# Pull-in of a torsional micromirror from one coordinate and one strip

A tilting mirror above an electrode has a largest stable angle. Past a threshold voltage the electrostatic torque exceeds the spring torque at every angle, and the mirror swings into contact. This guide finds the threshold first in a model with one coordinate and one electrode strip, which can be solved in closed form. It then compares that model with the mirror over a continuous electrode. At each **Predict**, cover the lines below and commit to an answer before reading on.

## 1. The mirror and its conventions

The system is a model of a surface-micromachined polysilicon mirror, 100 µm wide, that turns about an axis through its centre. The premises are:

- The mirror is a rigid conductor. It rotates by an angle $\theta$ (in radians) and does not move vertically. Positive $\theta$ brings the loaded half closer to the electrode.
- The suspension is a linear torsion spring with restoring torque $k\theta$.
- A flat electrode lies under one half, from the axis at $x=0$ to the mirror edge at $x=a$. Its length along the axis is $b$.
- The gap at rest is $d$. The gap at position $x$ is taken as $d-x\theta$, the small-angle form.
- Each element of the electrode acts as a parallel-plate capacitor with its local gap, and fringing fields are left out.
- The voltage $V$ is held fixed while the mirror moves.

The width gives $a=$ 50 µm. The remaining parameters are assumed: $b=$ 100 µm, $d=$ 2 µm and $k=$ 10⁻⁹ N m per radian. All voltages and angles below therefore belong to this model mirror.

Two scales tidy the algebra. Measure the angle by

$$u=\frac{a\theta}{d},$$

so that $u=0$ is the rest position and $u=1$ is contact at the mirror edge. Measure the voltage by

$$\lambda=\frac{V^2}{V_0^2},\qquad V_0^2=\frac{k d^3}{\varepsilon_0 b a^3}.$$

For the assumed parameters $V_0=$ 8.50 V.

## 2. The torque that has to be imitated

At fixed voltage the electrostatic torque is $\tfrac12V^2\,dC/d\theta$. With the local capacitance per area $\varepsilon_0/(d-x\theta)$ this becomes

$$\tau=\frac{\varepsilon_0 bV^2}{2}\int_0^a\frac{x\,dx}{(d-x\theta)^2}
=\frac{\varepsilon_0 b a^2V^2}{2d^2}\,g(u),\qquad
g(u)=\int_0^1\frac{s\,ds}{(1-us)^2},$$

where $s=x/a$. The torque balance $\tau=k\theta$ then reads

$$\lambda=\frac{2u}{g(u)}. \tag{1}$$

Now concentrate the whole electrode in one narrow strip of area $A$ at distance $r$ from the axis. Its torque is

$$\tau_1=\frac{\varepsilon_0 A r V^2}{2(d-r\theta)^2}.$$

**Predict.** Two numbers, $A$ and $r$, are free. Should the strip sit at the middle of the electrode, $r=a/2$, if the torque is to be right at rest and also to first order in the angle?

**Check.** Expand both torques in $\theta$. The continuous electrode gives

$$\tau=\frac{\varepsilon_0 V^2}{2d^2}\left(\frac{ba^2}{2}+\frac{2\theta}{d}\,\frac{ba^3}{3}+\dots\right),$$

and the strip gives

$$\tau_1=\frac{\varepsilon_0 V^2}{2d^2}\left(Ar+\frac{2\theta}{d}\,Ar^2+\dots\right).$$

Matching the two terms requires $Ar=ba^2/2$ and $Ar^2=ba^3/3$, hence

$$r=\frac{2a}{3},\qquad A=\frac{3ab}{4}.$$

The strip sits outside the middle, because each element of the electrode counts in proportion to its lever arm. In scaled form the strip replaces $g$ by

$$g_1(u)=\frac{1}{2\left(1-\tfrac23u\right)^2}.$$

This is the smallest model of its kind: without the coordinate nothing can tilt, and without the strip there is no electrostatic torque.

## 3. Pull-in of the one-strip mirror

Insert $g_1$ into the torque balance:

$$\lambda=4u\left(1-\tfrac23u\right)^2. \tag{2}$$

**Predict.** Equation (2) gives the voltage needed to hold the mirror at each angle. What must this curve do if there is a largest voltage with an equilibrium?

**Check.** It must have a maximum. Its derivative is

$$\frac{d\lambda}{du}=4\left(1-\tfrac23u\right)(1-2u).$$

For $0<u<1$ the first bracket is positive, so the derivative vanishes at $u=\tfrac12$ and changes there from positive to negative. The threshold of the one-strip mirror is

$$\theta_1=\frac{d}{2a},\qquad V_1^2=\frac{8}{9}\,\frac{k d^3}{\varepsilon_0 b a^3}.$$

For the model mirror this is $\theta_1=$ 20 mrad and $V_1=$ 8.02 V.

### Is the maximum also the limit of stability?

An equilibrium is stable when a small extra tilt raises the spring torque by more than the electrostatic torque. The net stiffness is $k_{\rm net}=k-d\tau_1/d\theta$. At equilibrium $\tau_1=k\theta$, so

$$\frac{k_{\rm net}}{k}=1-\frac{u\,g_1'(u)}{g_1(u)}=1-\frac{\tfrac43u}{1-\tfrac23u}=\frac{1-2u}{1-\tfrac23u}.$$

The stiffness is positive below $u=\tfrac12$, zero at $u=\tfrac12$ and negative above it. The top of the voltage curve and the loss of stability are therefore the same point.

## 4. The whole tilt curve in closed form

Equation (2) is a cubic in $u$. It can be solved without the general formula for cubics.

**Predict.** The tilt starts at zero and ends at $u=\tfrac12$. Try $u=1-\cos\alpha$. Which multiple of $\alpha$ should appear when a cubic in $\cos\alpha$ is simplified?

**Check.** The triple angle. With $u=1-\cos\alpha$ the bracket is $1-\tfrac23u=\tfrac13(1+2\cos\alpha)$, and

$$\lambda=\tfrac49(1-\cos\alpha)(1+2\cos\alpha)^2
=\tfrac49\left(1+3\cos\alpha-4\cos^3\alpha\right)
=\tfrac49(1-\cos3\alpha)=\tfrac89\sin^2\frac{3\alpha}{2}.$$

Since $\lambda=\tfrac89V^2/V_1^2$, it follows that $\sin(3\alpha/2)=V/V_1$. The stable branch, which begins at $\alpha=0$, is

$$\boxed{\;\theta=\frac{d}{a}\left[1-\cos\!\left(\frac23\arcsin\frac{V}{V_1}\right)\right],\qquad 0\le V\le V_1\;} \tag{3}$$

At $V=V_1$ the arcsine is $\pi/2$, the cosine is $\cos(\pi/3)=\tfrac12$, and the threshold angle $d/(2a)$ returns.

The second solution has $3\alpha/2=\pi-\arcsin(V/V_1)$. It gives $u>\tfrac12$ for $V<V_1$ and is unstable by the stiffness formula. At $V=V_1$ the two solutions merge.

**A number below threshold.** At 6 V equation (3) gives $u=$ 0.1548, or 6.19 mrad.

## 5. The continuous electrode

Return to the full integral. It evaluates to

$$g(u)=\frac{1}{u^2}\left[\ln(1-u)+\frac{u}{1-u}\right],$$

so the torque balance (1) becomes

$$\lambda=\frac{2u^3}{\ln(1-u)+\dfrac{u}{1-u}}. \tag{4}$$

**Predict.** The strip matches the torque at rest and its first slope. Will the continuous electrode pull in at a larger or a smaller angle than $u=\tfrac12$?

**Check.** Expand the integrand of $g$ in powers of $us$, which is allowed for $0\le u<1$:

$$g(u)=\sum_{n=0}^{\infty}(n+1)\,m_n u^n,\qquad m_n=\int_0^1 s\,s^n\,ds=\frac{1}{n+2}.$$

The one-strip model has the same series with $m_n$ replaced by $\tfrac12(2/3)^n$. The two agree for $n=0$ and $n=1$, as arranged.

For $n\ge2$ the function $s^n$ is strictly convex on the interval. Jensen's inequality, with the normalised weight $2s\,ds$ and its mean position $2/3$, gives $2m_n>(2/3)^n$. All later coefficients of the continuous electrode are thus larger than those of the strip.

The derivative of (1) is

$$\frac{d\lambda}{du}=-\frac{2\varphi(u)}{g(u)^2},\qquad \varphi(u)=u\,g'(u)-g(u)=\sum_{n=0}^{\infty}(n^2-1)\,m_nu^n.$$

The term with $n=0$ is $-\tfrac12$ for both models, the term with $n=1$ vanishes, and all later terms are positive. Hence $\varphi$ increases from $-\tfrac12$, and it can cross zero once at most. For the strip the zero is at $u=\tfrac12$. The continuous electrode has larger positive terms, so its $\varphi$ is already positive at $u=\tfrac12$, and its zero lies at a smaller angle.

The voltage comparison follows from the same series. Since $g(u)>g_1(u)$ for $0<u<1$, equation (1) gives a smaller $\lambda$ at each such angle. The maximum for the continuous electrode is therefore below $8/9$. The strip overestimates both the pull-in angle and the pull-in voltage.

### The numbers of the general result

Set $w=u/(1-u)$. Then $\ln(1-u)=-\ln(1+w)$ and $u^2g=w-\ln(1+w)$. Differentiation gives $u^2\varphi=w^2-3[w-\ln(1+w)]$, so pull-in requires

$$w^2-3w+3\ln(1+w)=0,\qquad w>0. \tag{5}$$

The root is $w=$ 0.7871, and $u_c=w/(1+w)=$ 0.4404.

**Predict.** Must the logarithm be evaluated again to find the voltage?

**Check.** No. Equation (5) says $w-\ln(1+w)=w^2/3$ at pull-in. The denominator of (4) can be replaced by $w^2/3$:

$$\lambda_c=\frac{6u_c^3}{w^2}=6u_c(1-u_c)^2.$$

This gives $\lambda_c=$ 0.8274. The general statement is

$$\boxed{\;\theta_c=u_c\,\frac{d}{a},\qquad V_c^2=\lambda_c\,\frac{k d^3}{\varepsilon_0ba^3}\;}$$

with $u_c=$ 0.440 and $\lambda_c=$ 0.827. Under the premises of Section 1, both coefficients are pure numbers. The spring constant sets the threshold voltage but drops out of the threshold angle. The one-strip model has exactly this structure, with $\tfrac12$ and $\tfrac89$ in place of the two coefficients.

The one-strip mirror and the continuous electrode are compared through the scaled voltage squared $\lambda$ that balances each at the tilt $u$, from equations (2) and (4); in these scaled variables no mirror parameter has to be fixed. The curves nearly coincide at small tilt and then separate. The continuous electrode reaches its lower maximum first, at $u=$ 0.440 instead of $\tfrac12$.

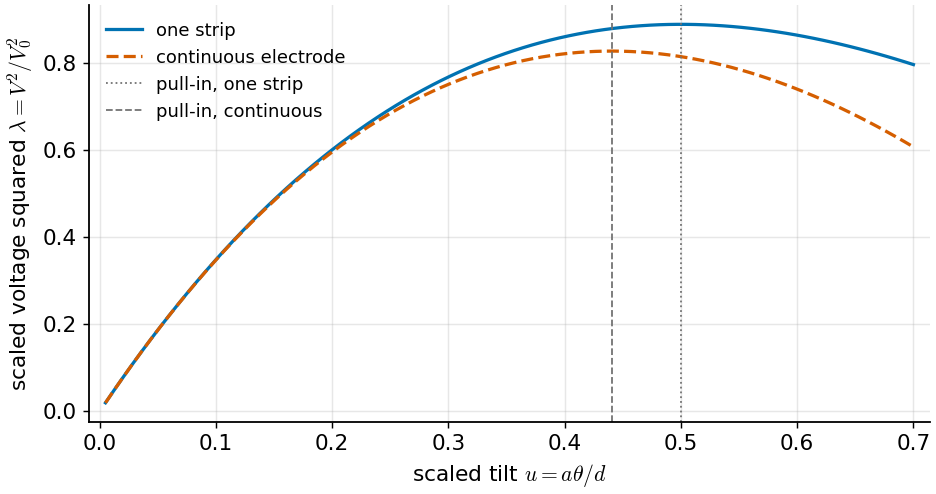

## 6. What a second strip adds

The difference between the models comes from the coefficients $m_n$ with $n\ge2$. Two strips offer four free numbers, two positions and two weights, so they can match $m_0$ to $m_3$.

**Predict.** Will matching two more coefficients move the threshold angle towards $u_c$ or past it?

**Check.** Let the strips sit at $s_\pm a$ with weights $p_\pm$, so that

$$g_2(u)=\frac{p_+}{(1-us_+)^2}+\frac{p_-}{(1-us_-)^2}.$$

The four conditions $p_+s_+^n+p_-s_-^n=1/(n+2)$ for $n=0,1,2,3$ are met by

$$s_\pm=\frac{6\pm\sqrt6}{10},\qquad p_\pm=\frac14\pm\frac{\sqrt6}{36}.$$

The threshold condition $u g_2'-g_2=0$ becomes

$$\sum_{\pm}\frac{p_\pm(3us_\pm-1)}{(1-us_\pm)^3}=0.$$

Its root and the corresponding voltage are in the second row of the table.

| Electrode | $a\theta/d$ at pull-in | $V^2/V_0^2$ at pull-in | Angle (mrad) | Voltage (V) |
|---|---:|---:|---:|---:|
| One strip | 0.5000 | 0.8889 | 20.00 | 8.016 |
| Two strips | 0.4432 | 0.8291 | 17.73 | 7.741 |
| Continuous | 0.4404 | 0.8274 | 17.62 | 7.734 |

The second strip moves both coefficients towards the continuous values without passing them. The one-strip voltage is 3.6 percent above the continuous value, and the one-strip angle is 14 percent above it.

Below threshold the first two coefficients carry more of the torque, because later ones are multiplied by higher powers of $u$. At 6 V the continuous electrode gives $u=$ 0.1558, against 0.1548 from equation (3). The relative difference is 0.64 percent, smaller than the difference in the pull-in angles.

## 7. Problems with answers

**Problem 1.** The mirror is made twice as wide, with the electrode again reaching the edge. The parameters $b$, $d$ and $k$ stay fixed. How do the pull-in angle and voltage change?

*Answer.* The half-width $a$ doubles. The angle scales as $1/a$ and is halved. The voltage scales as $a^{-3/2}$ and falls by the factor $2\sqrt2$. Both models give these factors, since the scaling does not depend on the coefficients.

**Problem 2.** The continuous-electrode mirror must pull in at 12 V, with the same $a$, $b$ and $d$. Which spring constant is needed, and what happens to the pull-in angle?

*Answer.* Solving the general result for the spring constant gives

$$k=\frac{\varepsilon_0ba^3V_c^2}{\lambda_cd^3}.$$

The required value is 2.41 × 10⁻⁹ N m per radian. The pull-in angle stays at 17.6 mrad, because $k$ does not enter it.

**Problem 3.** An ideal stop without adhesion holds the tilted mirror at $u=1$. The voltage is then lowered. At what voltage does the one-strip mirror leave the stop? Does the continuous-electrode model give the same answer?

*Answer.* The mirror leaves when the spring torque exceeds the electrostatic torque at $u=1$. Equation (2) gives $\lambda=\tfrac49$ there, half the threshold value $\tfrac89$. The one-strip mirror is released below $V_1/\sqrt2=$ 5.67 V.

For the continuous electrode, the term $u/(1-u)$ in (4) diverges as $u\to1$ and outweighs the logarithm. The balancing $\lambda$ tends to zero, so the ideal model has no release at a nonzero voltage. The local gap closes at the electrode's outer edge, whereas the strip at $2a/3$ still has a gap of $d/3$. The two models share the structure of pull-in, but they differ at contact.